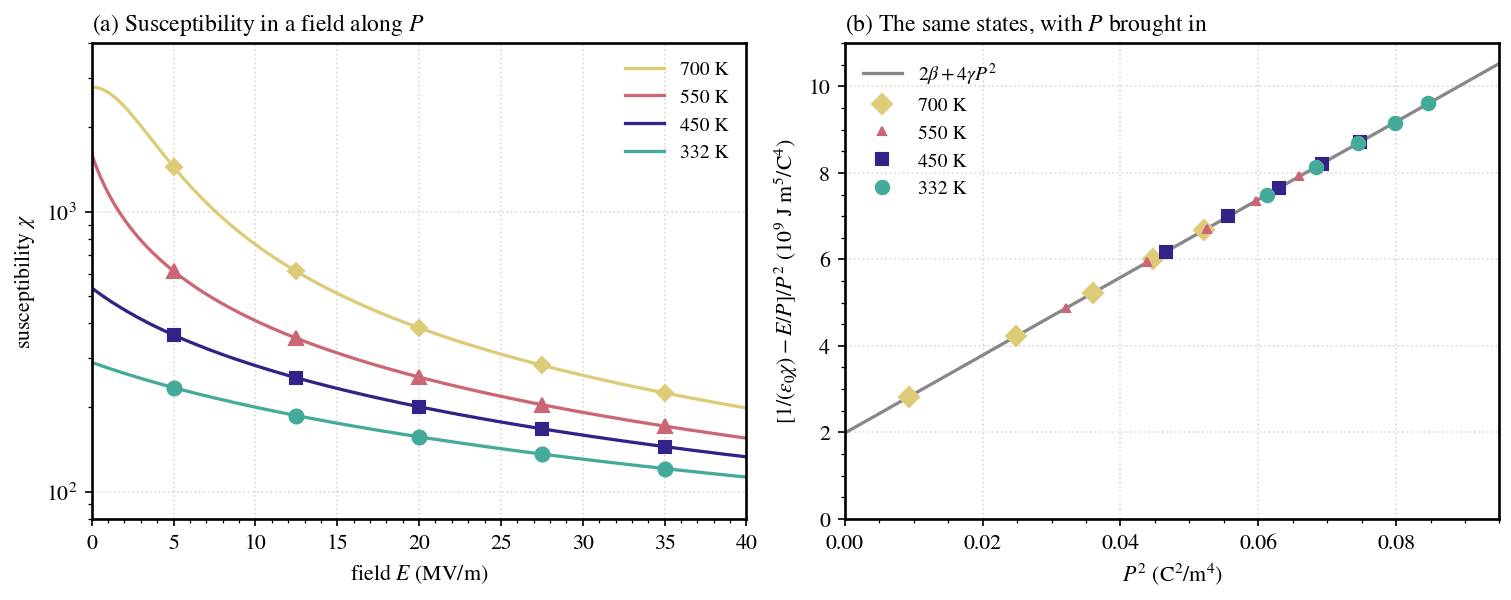

How much charge would a ferroelectric deliver on switching, judged only from its small-signal capacitance? The curves come from a Landau model of a uniaxial, single-domain crystal, in which the field is $E = aP + \beta P^3 + \gamma P^5$. Only $a$ depends on temperature, and it changes sign at 610 K. Subtracting $E/P$ from the inverse susceptibility $1/(\epsilon_0\chi)$ removes $a$, so all temperatures share the grey line in (b).

**Reading.** In (a), the teal curve (332 K) meets the left axis at $\chi = 290 \pm 10$. This is the zero-field susceptibility, which a capacitance bridge would give. Hence

$$\frac{1}{\epsilon_0\chi} = (0.39 \pm 0.01)\times 10^9\ \mathrm{J\,m/C^2}.$$

**Estimate.** At $E = 0$ the vertical coordinate in (b) is just $1/(\epsilon_0\chi P^2)$. So move along the grey line until height times abscissa equals 0.39, in the units of the axes. At $P^2 = 0.05$ the product is still too small; at 0.06 it is too large. It matches at $P^2 = 0.056 \pm 0.002\ \mathrm{C^2/m^4}$, where the error covers the reading of both panels. The spontaneous polarisation is therefore

$$P_s = 0.237 \pm 0.004\ \mathrm{C/m^2},$$

and complete reversal moves $2P_s \approx 0.47\ \mathrm{C/m^2}$ through the circuit.

**Check.** The lowest teal circle in (b) belongs to 5 MV/m along $P$. It lies to the right of the estimate, as it should, and the gap shows how little this field adds to the polarisation already there.

The yellow diamonds alone would fix the line. They belong to 700 K, where the crystal has no spontaneous polarisation, yet they calibrate the switching charge at 332 K. In a real sample this requires $\beta$ and $\gamma$ to stay constant between the two temperatures. Moving domain walls would also raise the measured $\chi$ and make the inferred $P_s$ too small.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
